\section{Average phase and Lefschetz thimbles of the one-site Hubbard model}

\subsection{The general statement}

Let a partition function be a positive multiple of $\int w(x)\,dx$ along the real axis, where $w=e^{-S}$ is an entire function that decays at both ends of the axis. By Cauchy's theorem the axis may be deformed into another contour $C$ whose ends stay in the regions of decay. A Monte Carlo calculation on $C$ samples the positive measure $|w|\,|dx|$ and treats the phase $\theta$ of $w\,dx$ as an observable. The average phase is
\begin{equation}
s[C]=\langle e^{i\theta}\rangle=\frac{\int_C w\,dx}{\int_C |w|\,|dx|}.
\label{eq:phase}
\end{equation}
The numerator is independent of the contour, while the denominator depends on it. The mean of $e^{i\theta}$ over $N$ independent samples has the mean square error $(1-s^2)/N$, so a relative error $\epsilon$ requires
\begin{equation}
N=\frac{1-s^2}{\epsilon^2 s^2}.
\label{eq:cost}
\end{equation}
Suppose that numerator and denominator are, up to a common factor, partition functions at $\beta=1/k_BT$ with free energies $F$ and $F_{\rm pq}$, the second being called phase-quenched. Then $s=e^{-\beta(F-F_{\rm pq})}$, and a difference between the two ground-state energies makes $N$ grow exponentially with $\beta$.

Contours on which $w$ has a constant phase follow from the flow
\begin{equation}
\frac{dx}{d\tau}=\overline{S'(x)},\qquad\text{along which}\qquad \frac{dS}{d\tau}=|S'(x)|^2 .
\label{eq:flow}
\end{equation}
The bar denotes complex conjugation. Along a flow line $\mathrm{Im}\,S$ is constant and $\mathrm{Re}\,S$ increases, so the line ends at a saddle point ($S'=0$), at a zero of $w$, or at infinity. The Lefschetz thimble $J_k$ consists of the two flow lines that leave a simple saddle $x_k$. If the real axis can be deformed into a chain of oriented thimbles, in which $J_k$ is counted $\nu_k$ times, Cauchy's theorem and the constancy of $\mathrm{Im}\,S$ on each thimble give
\begin{equation}
\int_{-\infty}^{\infty} w\,dx=\sum_k \nu_k\, e^{-i\,\mathrm{Im}\,S(x_k)}\int_{J_k}e^{-\mathrm{Re}\,S}\,dx
\label{eq:PL}
\end{equation}
with integers $\nu_k$. Two sources of phase remain: the constants $\mathrm{Im}\,S(x_k)$, which differ between thimbles, and the direction of $dx$ along each thimble.

\subsection{One level and one auxiliary field}

We model a carbon-nanotube quantum dot by a single spin-degenerate level. All other orbitals are omitted, and the leads fix the temperature and the chemical potential without broadening the level. With $n=n_\uparrow+n_\downarrow$ and a charging energy $U>0$,
\begin{equation}
H=\frac U2\,(n-1)^2-\mu n .
\end{equation}
Because $(n-1)^2=2n_\uparrow n_\downarrow-n+1$, this is the one-site Hubbard model with $\mu$ measured from the particle--hole symmetric point. The states with $n=0,1,2$ have the energies $U/2$, $-\mu$ and $U/2-2\mu$. The singly occupied doublet lies lowest for $|\mu|<U/2$, which is the Coulomb-blockade valley. We use the abbreviations
\begin{equation}
u=\beta U,\qquad m=\beta\mu,\qquad r=\mu/U,\qquad q=e^{-u/2}.
\end{equation}
The sum over the four states is
\begin{equation}
Z=q+2e^{m}+qe^{2m}=2e^{m}(1+q\cosh m).
\label{eq:Z}
\end{equation}

The interaction commutes with $\mu n$, so one static field $\phi$ decouples it without time slicing. With $x=\beta\phi$ the Hubbard--Stratonovich identity reads
\begin{equation}
e^{-u(n-1)^2/2}=\int_{-\infty}^{\infty}\frac{dx}{\sqrt{2\pi u}}\;e^{-x^2/2u}\,e^{ix(n-1)} .
\label{eq:HS}
\end{equation}
At fixed $x$ the trace factorises over the two spins and equals $e^{-ix}(1+e^{m+ix})^2=4e^m\cosh^2[(m+ix)/2]$. Hence $Z=4e^mI$, where
\begin{equation}
I=\int_{-\infty}^{\infty}\frac{w(x)\,dx}{\sqrt{2\pi u}},\qquad
w(x)=e^{-x^2/2u}\cosh^2\frac{m+ix}{2}.
\label{eq:w}
\end{equation}
Reversing $\mu$ is equivalent to reversing $x$, so we take $\mu>0$.

\subsection{The average phase on the real axis}

For real $x$,
\begin{equation}
\cosh^2\frac{m+ix}{2}=\frac{1+\cosh(m+ix)}{2},\qquad
\left|\cosh\frac{m+ix}{2}\right|^2=\frac{\cosh m+\cos x}{2}.
\label{eq:cosh}
\end{equation}
By Eq.~\eqref{eq:HS} the Gaussian average of $e^{\pm ix}$ is $q$. The first expression therefore averages to $I=(1+q\cosh m)/2$, in agreement with Eq.~\eqref{eq:Z}, and the second to $(\cosh m+q)/2$. Their ratio is the average phase on the real axis,
\begin{equation}
s_{\mathbb R}=\frac{1+q\cosh\beta\mu}{\cosh\beta\mu+q},\qquad q=e^{-\beta U/2}.
\label{eq:sR}
\end{equation}
Its derivative with respect to $\cosh m$ is $-(1-q^2)/(\cosh m+q)^2$, so it falls monotonically from $1$ at $\mu=0$ to $q$ as $\mu\to\infty$.

Equation~\eqref{eq:sR} is a ratio of partition functions. Twice its numerator is the partition function of $H+\mu$, whose ground-state energy is $\min(0,U/2-\mu)$. Twice its denominator is the partition function of
\begin{equation}
H_{\rm pq}=\frac U2\,(n-1)^2-\mu\,(n_\uparrow-n_\downarrow),
\end{equation}
whose ground-state energy is $-\mu$. Discarding the phase thus gives the two spins opposite chemical potentials, and
\begin{equation}
\lim_{\beta\to\infty}\left(-\frac1\beta\ln s_{\mathbb R}\right)=\min\left(\mu,\frac U2\right).
\label{eq:rate}
\end{equation}

\subsection{Zeros and saddles}

Now let $x=a+iy$ be complex. The weight has double zeros at
\begin{equation}
\zeta_k=(2k+1)\pi+im,\qquad\text{that is,}\qquad \phi=i\mu+\frac{(2k+1)\pi}{\beta},
\label{eq:zeros}
\end{equation}
for all integers $k$. Since $S'=x/u-i\tanh[(m+ix)/2]$, the saddles obey
\begin{equation}
x=iu\tanh\frac{m+ix}{2},\qquad\text{that is,}\qquad \phi=iU\tanh\frac{\beta(\mu+i\phi)}{2}.
\label{eq:saddle}
\end{equation}
In components the flow \eqref{eq:flow} is
\begin{equation}
\frac{da}{d\tau}=\mathrm{Re}\,S'=\frac au+\frac{\sin a}{D},\qquad
\frac{dy}{d\tau}=-\mathrm{Im}\,S'=-\frac yu+\frac{\sinh(m-y)}{D},
\label{eq:components}
\end{equation}
where $D=\cos a+\cosh(m-y)$ is positive away from the zeros. The vertical velocity is positive for $y\le0$ and negative for $y\ge m$. All saddles therefore lie in the strip $0<y<m$, and no thimble leaves it.

We divide the strip into cells, cell $k$ being $(2k-1)\pi<a<(2k+1)\pi$, with $\zeta_{k-1}$ and $\zeta_k$ as its upper corners. On the vertical walls $da/d\tau=a/u$, so the flow crosses each wall away from the imaginary axis.

Each cell holds a single simple saddle. At $m=0$ the sign of $\mathrm{Im}\,S'$ is that of $y$, so the saddles are real, and $S'=x/u+\tan(x/2)$ rises with positive slope from $-\infty$ to $+\infty$ between neighbouring zeros of $w$. As $m$ grows, a root of $S'$ cannot cross a wall, where $\mathrm{Re}\,S'\ne0$, or reach a corner, where $S'$ has a pole. The number of roots per cell, counted with multiplicity, thus remains one.

The symmetry $w(-\bar x)=\overline{w(x)}$ gives $x_{-k}=-\bar x_k$, so it suffices to treat $k\ge0$. The central saddle is $x_0=iy_0$ with $y_0=u\tanh[(m-y_0)/2]$. There $S''=1/u+\frac12\cosh^{-2}[(m-y_0)/2]$ is positive, so $J_0$ starts parallel to the real axis.

\subsection{Where the thimbles end}

For $y<m$ a single-valued branch of the action is
\begin{equation}
S=\frac{x^2}{2u}-m-ix+2\ln2-2\ln\left(1+e^{-m-ix}\right),
\end{equation}
with the principal logarithm. Its imaginary part is
\begin{equation}
\mathrm{Im}\,S=\frac{ay}{u}-a-2\arg\left(1+e^{y-m}e^{-ia}\right),\qquad |\arg|<\frac\pi2 .
\label{eq:ImS}
\end{equation}
On the upper edge and on the right wall of cell $k$ this becomes
\begin{align}
\mathrm{Im}\,S&=ar-2\pi k &&(y=m),\label{eq:top}\\
\mathrm{Im}\,S&=(2k+1)\pi\left(\frac yu-1\right)<(2k+1)\pi(r-1) &&(a=(2k+1)\pi).\label{eq:wall}
\end{align}

Let $\sigma_k$ be the value of $\mathrm{Im}\,S$ on the thimble through $x_k=a_k+iy_k$. Then $\sigma_0=0$. For $k\ge1$ the condition $\mathrm{Re}\,S'=0$ requires $\sin a_k<0$. On the vertical line above such a saddle $D$ decreases with $y$, so $\partial_y\,\mathrm{Im}\,S=\mathrm{Re}\,S'$ is negative. The saddle value therefore exceeds the value \eqref{eq:top} at $a=a_k$:
\begin{equation}
\sigma_k>a_kr-2\pi k>(2k-1)\pi r-2\pi k\qquad(k\ge1).
\label{eq:bound}
\end{equation}

\paragraph{The blockade valley, $0<\mu\le U/2$.}
The lower bound in Eq.~\eqref{eq:bound} exceeds the upper bound in Eq.~\eqref{eq:wall} by $\pi(1-2r)\ge0$. For $k\ge1$ the thimble thus cannot reach the right wall, and the flow through the left wall points into the cell. The central thimble is confined as well, because $\sigma_0=0>\pi(r-1)$ and the thimble is symmetric about the imaginary axis.

Each branch stays in a bounded cell without a second saddle and must end on one of the two upper corners. If both branches ended on the same corner, they would enclose a region in which the bounded harmonic function $\mathrm{Im}\,S$ has constant boundary values. It would then be constant, which contradicts Eq.~\eqref{eq:ImS}. Hence $J_k$ joins $\zeta_{k-1}$ to $\zeta_k$.

The thimbles, oriented from left to right, form an unbroken chain. Since $w$ is entire and decays as $e^{-a^2/2u}$ in the strip, the chain is a deformation of the real axis. Equation~\eqref{eq:PL} holds with $\nu_k=1$ for every $k$.

\paragraph{Far from the valley, $\mu>2U$.}
By Eq.~\eqref{eq:ImS}, the limiting values of $\mathrm{Im}\,S$ at $\zeta_k$ lie within $\pi$ of $(2k+1)\pi(r-1)$. For $r>2$ they are positive for all $k\ge0$, and by Eq.~\eqref{eq:bound} so are all $\sigma_k$ with $k\ge1$. The right branch of $J_0$ has $\mathrm{Im}\,S=0$ and cannot cross the imaginary axis, which consists of flow lines. It therefore meets neither a zero nor a saddle and runs to infinity within the strip, as does its mirror image. In this range $J_0$ alone is a deformation of the real axis: $\nu_0=1$, and the other $\nu_k$ vanish.

\subsection{The thimble integrals in closed form}

For $0<\mu\le U/2$ the integral over a thimble is fixed by its end points. Equation~\eqref{eq:cosh} splits $w$ into three Gaussians, and completing the squares gives a primitive of $w/\sqrt{2\pi u}$:
\begin{equation}
G(x)=\frac14\,\mathrm{erf}\frac{x}{\sqrt{2u}}
+\frac q8\left[e^{m}\,\mathrm{erf}\frac{x-iu}{\sqrt{2u}}+e^{-m}\,\mathrm{erf}\frac{x+iu}{\sqrt{2u}}\right].
\end{equation}
The contribution of $J_k$ is
\begin{equation}
I_k=G(\zeta_k)-G(\zeta_{k-1}),\qquad I_{-k}=\bar I_k .
\label{eq:Ik}
\end{equation}
The sum over $k$ telescopes to $(1+q\cosh m)/2=I$.

On any path from $\zeta_{k-1}$ to $\zeta_k$ the integral of $|w|\,|dx|/\sqrt{2\pi u}$ is at least $|I_k|$. The average phase on the chain of thimbles, and on any other contour through all the zeros, is therefore at most
\begin{equation}
s_{\rm th}=\frac{I}{\sum_k|I_k|}.
\label{eq:sth}
\end{equation}
This ratio measures the cancellation between thimbles, with the varying direction of $dx$ already integrated into each $I_k$.

One such contour is the straight line $y=m$, on which $w=e^{m^2/2u}e^{-a^2/2u}e^{-ira}\cos^2(a/2)$. Its modulus integrates to $\sqrt{2\pi u}\,e^{m^2/2u}(1+q)/2$, so that
\begin{equation}
s_{\rm line}=\frac{1+q\cosh m}{1+q}\;e^{-\beta\mu^2/2U}\le s_{\rm th}.
\label{eq:sline}
\end{equation}
Along the same line, with $a=2\pi k+t$,
\begin{equation}
I_k=\frac{e^{m^2/2u}\,e^{-2\pi ikr}}{\sqrt{2\pi u}}\int_{-\pi}^{\pi}e^{-(2\pi k+t)^2/2u}\,e^{-irt}\cos^2\frac t2\,dt .
\label{eq:Iline}
\end{equation}

Let $u\to\infty$ at fixed $r$. The sum is then carried by $|k|$ up to order $\sqrt u$, for which the Gaussian changes across a cell by a relative amount of order $u^{-1/2}$. It can be taken out of the integral, leaving
\begin{equation}
\int_{-\pi}^{\pi}e^{-irt}\cos^2\frac t2\,dt=\frac{\sin\pi r}{r(1-r^2)} .
\end{equation}
This is positive, so neighbouring thimbles differ in phase by $2\pi r$ in the limit. The sum of $e^{-(2\pi k)^2/2u}/\sqrt{2\pi u}$ over $k$ tends to $1/2\pi$. It follows that $s_{\rm th}/s_\infty\to1$, where
\begin{equation}
s_\infty=\frac{\pi r(1-r^2)}{\sin\pi r}\,(1+q\cosh m)\,e^{-\beta\mu^2/2U}.
\label{eq:sinf}
\end{equation}

\subsection{Numbers for a model dot}

Take an assumed charging energy $U=5$~meV and a gate setting $\mu=2$~meV, so that $r=0.40$ lies inside the valley. All numbers below belong to this model. At $T=4$~K we have $u=14.5$ and $m=5.80$. Equations~\eqref{eq:saddle}, \eqref{eq:ImS} and \eqref{eq:Ik} give the following saddles and contributions.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$k$ & $a_k$ & $y_k$ & $\sigma_k$ & $\mathrm{Re}\,I_k$ & $\mathrm{Im}\,I_k$ & $|I_k|$\\
\hline
0 & $0$ & $5.07$ & $0$ & $0.912$ & $0$ & $0.912$\\
1 & $5.48$ & $5.17$ & $-4.07$ & $-0.176$ & $-0.196$ & $0.263$\\
2 & $11.2$ & $5.35$ & $-8.08$ & $-5.01 \times 10^{-4}$ & $0.00622$ & $0.00624$\\
\hline
\end{tabular}
\end{center}

The central thimble alone overestimates $I$ by a factor of $1.63$, and the pair $k=\pm1$ contributes with a negative sign. The five thimbles with $|k|\le2$ sum to $0.5586$, against $I=0.5586$ from the four states.

The next table compares Eqs.~\eqref{eq:sR}, \eqref{eq:sline}, \eqref{eq:sth} and \eqref{eq:sinf} at four temperatures, with $I_k$ from Eq.~\eqref{eq:Iline} and the sum in $s_{\rm th}$ taken over $|k|\le7$.

\begin{center}
\begin{tabular}{cccccc}
\hline
$T$ (K) & $\beta U$ & $s_{\mathbb R}$ & $s_{\rm line}$ & $s_{\rm th}$ & $s_\infty$\\
\hline
$8$ & $7.25$ & $0.136$ & $0.678$ & $0.741$ & $0.772$\\
$4$ & $14.5$ & $0.00675$ & $0.350$ & $0.385$ & $0.389$\\
$2$ & $29.0$ & $1.88 \times 10^{-5}$ & $0.101$ & $0.111$ & $0.112$\\
$1$ & $58.0$ & $1.67 \times 10^{-10}$ & $0.00965$ & $0.0107$ & $0.0107$\\
\hline
\end{tabular}
\end{center}

At $1$~K the limiting form $s_\infty$ agrees with $s_{\rm th}$ to better than one per cent. For $\epsilon=0.01$ at this temperature, Eq.~\eqref{eq:cost} requires $3.6 \times 10^{23}$ samples on the real axis, $1.1 \times 10^{8}$ on the line $y=m$, and at least $8.7 \times 10^{7}$ on the thimbles.

The general exponential law holds on the real axis with the ground-state energy difference \eqref{eq:rate}, here $2.0$~meV. In the valley $q\cosh m$ stays bounded as $\beta\to\infty$, so $s_{\rm line}$ and $s_{\rm th}$ both decay with the smaller energy $\mu^2/2U=0.40$~meV in the exponent. Their ratio $s_{\rm th}/s_{\rm line}$ tends to the constant $\pi r(1-r^2)/\sin\pi r=1.11$. Thus for $0<\mu\le U/2$, although $w$ has a constant phase on every thimble, the average phase on the chain of thimbles falls at least as fast as a constant times $e^{-\beta\mu^2/2U}$.

Leaving the real axis slows the exponential decay of the average phase but does not remove it, as the figure shows on a logarithmic scale against $\beta U$ at fixed $r=0.40$. At large $\beta U$ the curves for $s_{\mathbb R}$ and $s_{\rm line}$ become straight, with slopes in the ratio $2U/\mu=5.0$. The points, which are the four tabulated values of $s_{\rm th}$, lie barely above the curve for $s_{\rm line}$, so the thimbles gain little over the straight line $y=m$.

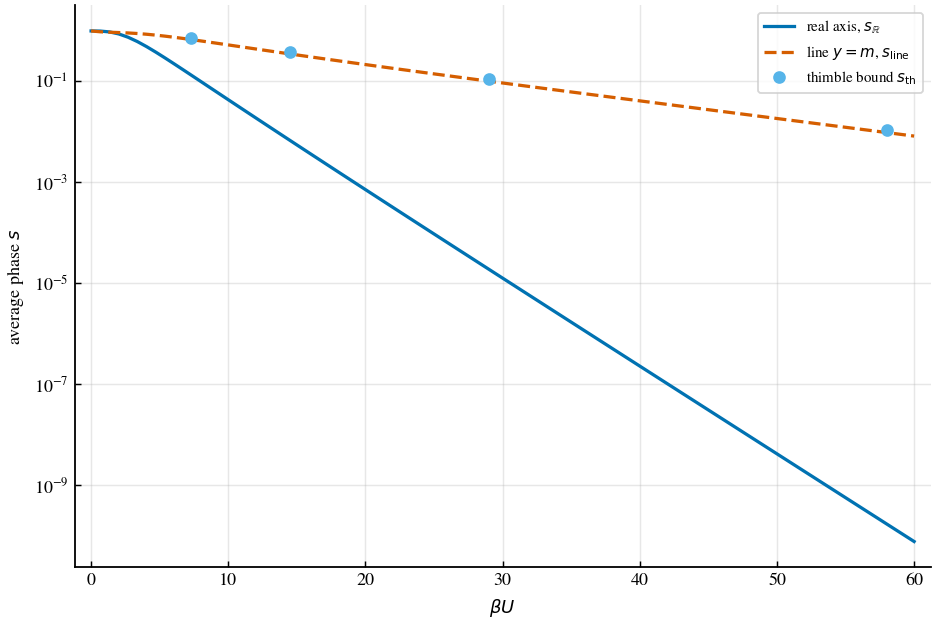

